\section*{Stochastic resolution of the identity: Li$^+$ from its noise}

\paragraph{Estimator.}
Atomic units, real functions, chemists' notation. Factor the Coulomb metric $V_{PQ}=(P|Q)$ of linearly independent auxiliaries as $V=LL^{T}$ (Cholesky). The fitted integrals are
\begin{equation}
(mn|ls)_F=\sum_Q B_{Q,mn}B_{Q,ls},\qquad B_{Q,mn}=\sum_P (L^{-1})_{QP}(P|mn).
\end{equation}
Draw independent $\theta_Q$ with mean 0, variance 1 and fourth moment $\kappa$: either random signs ($\kappa=1$) or Gaussian noise ($\kappa=3$). Put $R_{mn}=\sum_Q B_{Q,mn}\theta_Q$ and $X=R_{mn}R_{ls}$. Since $\langle\theta_P\theta_Q\rangle=\delta_{PQ}$, the estimator is unbiased for the fitted integral: $\langle X\rangle=(mn|ls)_F$. Next,
\begin{equation}
\langle\theta_P\theta_Q\theta_S\theta_T\rangle=\delta_{PQ}\delta_{ST}+\delta_{PS}\delta_{QT}+\delta_{PT}\delta_{QS}+(\kappa-3)\delta_{PQ}\delta_{QS}\delta_{ST}
\end{equation}
gives the variance
\begin{equation}
\sigma^2=(mn|mn)_F(ls|ls)_F+(mn|ls)_F^2+(\kappa-3)\sum_Q B_{Q,mn}^2B_{Q,ls}^2 .
\end{equation}
The average $\bar X$ of $N_s$ independent samples has standard error $\sigma/\sqrt{N_s}$. For $f$ with bounded fourth derivative, Taylor expansion yields the bias
\begin{equation}
\langle f(\bar X)\rangle-f(\langle X\rangle)=\frac{f''(\langle X\rangle)\,\sigma^2}{2N_s}+O(N_s^{-2}).
\end{equation}

\paragraph{Problem.}
Model Li$^+$ as $1s^2$ with a normalised orbital $\phi\propto e^{-\zeta r}$. Take three auxiliaries $g_a=a^3e^{-ar}/(8\pi)$ with assumed exponents $a=16$, $8$, $4$, in this order. Because $\phi^2=g_{2\zeta}$, every integral needed follows from
\begin{equation}
(g_a|g_b)=\frac{ab\,(a^2+3ab+b^2)}{2(a+b)^3}.
\end{equation}
These moments of the distribution of $X=R_{\phi\phi}^2$ were made for the exercise and rounded, each with error at most $\epsilon=0.0005$:
\begin{center}
\begin{tabular}{lc}
mean $J$, either noise & $1.680$\\
variance $\sigma_{\rm s}^2$, signs & $2.514$\\
third central moment $\mu$, signs & $0.837$\\
variance $\sigma_{\rm G}^2$, Gaussian & $5.646$
\end{tabular}
\end{center}
Infer $\zeta$ and the weights $w_Q=b_Q^2$, where $b_Q=B_{Q,\phi\phi}$.

\paragraph{Inversion.}
With Gaussian noise, $R_{\phi\phi}$ is normal with variance $J=\sum_Q w_Q$, so its distribution cannot separate the weights. It supplies a check: $\sigma_{\rm G}^2=2J^2=5.645$ matches the datum within the first-order rounding bound $(4J+1)\epsilon=0.0039$.

With signs,
\begin{equation}
X-J=2(b_1b_2\theta_1\theta_2+b_1b_3\theta_1\theta_3+b_2b_3\theta_2\theta_3).
\end{equation}
The three sign products have zero mean, are pairwise uncorrelated and multiply to 1. Hence
\begin{equation}
\sigma_{\rm s}^2=4(w_1w_2+w_1w_3+w_2w_3),\qquad \mu=48\,w_1w_2w_3 .
\end{equation}
By Vieta's formulas the weights are, up to order, the zeros of
\begin{equation}
p(t)=t^3-Jt^2+\frac{\sigma_{\rm s}^2}{4}\,t-\frac{\mu}{48}.
\end{equation}

\paragraph{Error propagation.}
Vary $p(w)=0$ at a simple zero. To first order,
\begin{equation}
\delta w=\frac{w^2\,\delta J-w\,\delta(\sigma_{\rm s}^2)/4+\delta\mu/48}{p'(w)},\qquad
|\delta w|\le\epsilon\,\frac{w^2+w/4+1/48}{|p'(w)|}.
\end{equation}
Since $p'(w_1)=(w_1-w_2)(w_1-w_3)$, and cyclically, close weights amplify data errors. The zeros and their bounds are
\begin{equation}
1.1439\pm0.0011,\qquad 0.5060\pm0.0007,\qquad 0.03013\pm0.00003.
\end{equation}

For the exponent, solve $\sum_Q b_Q(\zeta)^2=J$ numerically. The left side has slope $s=0.624$ at the root, so to first order $|\delta\zeta|\le\epsilon/s$:
\begin{equation}
\zeta=2.6896\pm0.0008.
\end{equation}
This exponent predicts $(w_1,w_2,w_3)=(1.144,\,0.506,\,0.030)$, which assigns the zeros to the auxiliaries. The data were generated with an assumed $\zeta=2.69$; that value and its weights lie within the bounds.

The plot below shows the weights $w_Q=b_Q(\zeta)^2$ and their sum against $\zeta$, with the auxiliary exponents fixed at $16$, $8$ and $4$. The sum crosses the datum $J=1.680$ at $\zeta=2.6896$. There the three zeros of $p(t)$, found from the moments alone, fall one on each weight curve, which shows the auxiliary to which each belongs.

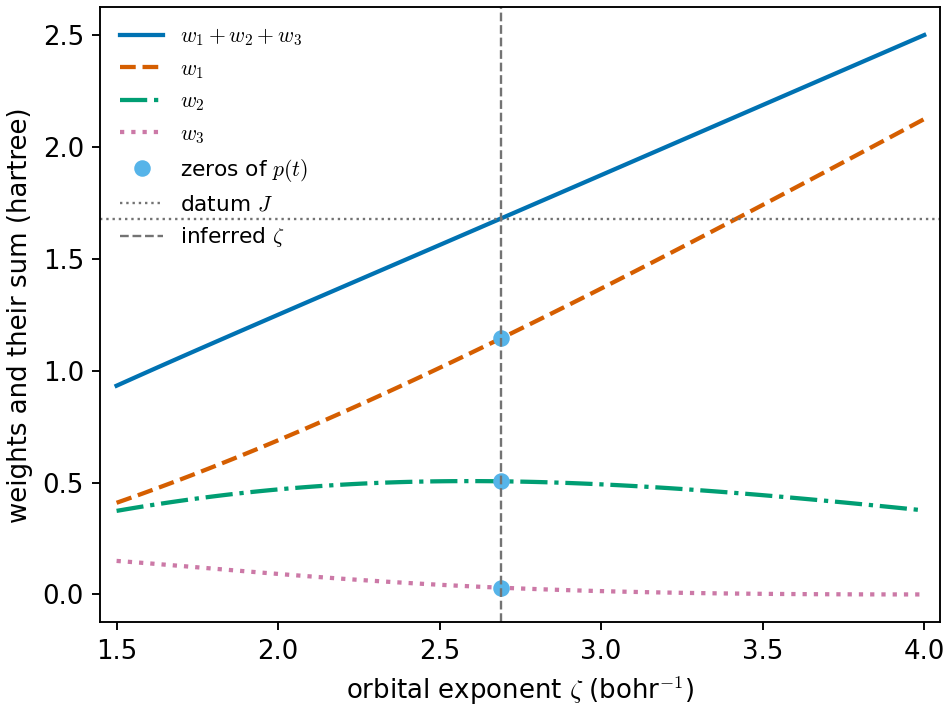

\paragraph{Signs against Gaussian noise.}
In this model $\sigma_{\rm s}^2/\sigma_{\rm G}^2=0.445$, which is also the ratio of sample counts for equal standard error. At $N_s=1000$ the standard error of $\bar X$ is $0.050$ hartree with signs and $0.075$ hartree with Gaussian noise. As an estimate of $J^2$, $\bar X^2$ has bias $\sigma^2/N_s$: $0.0025$ and $0.0056$ hartree$^2$, respectively.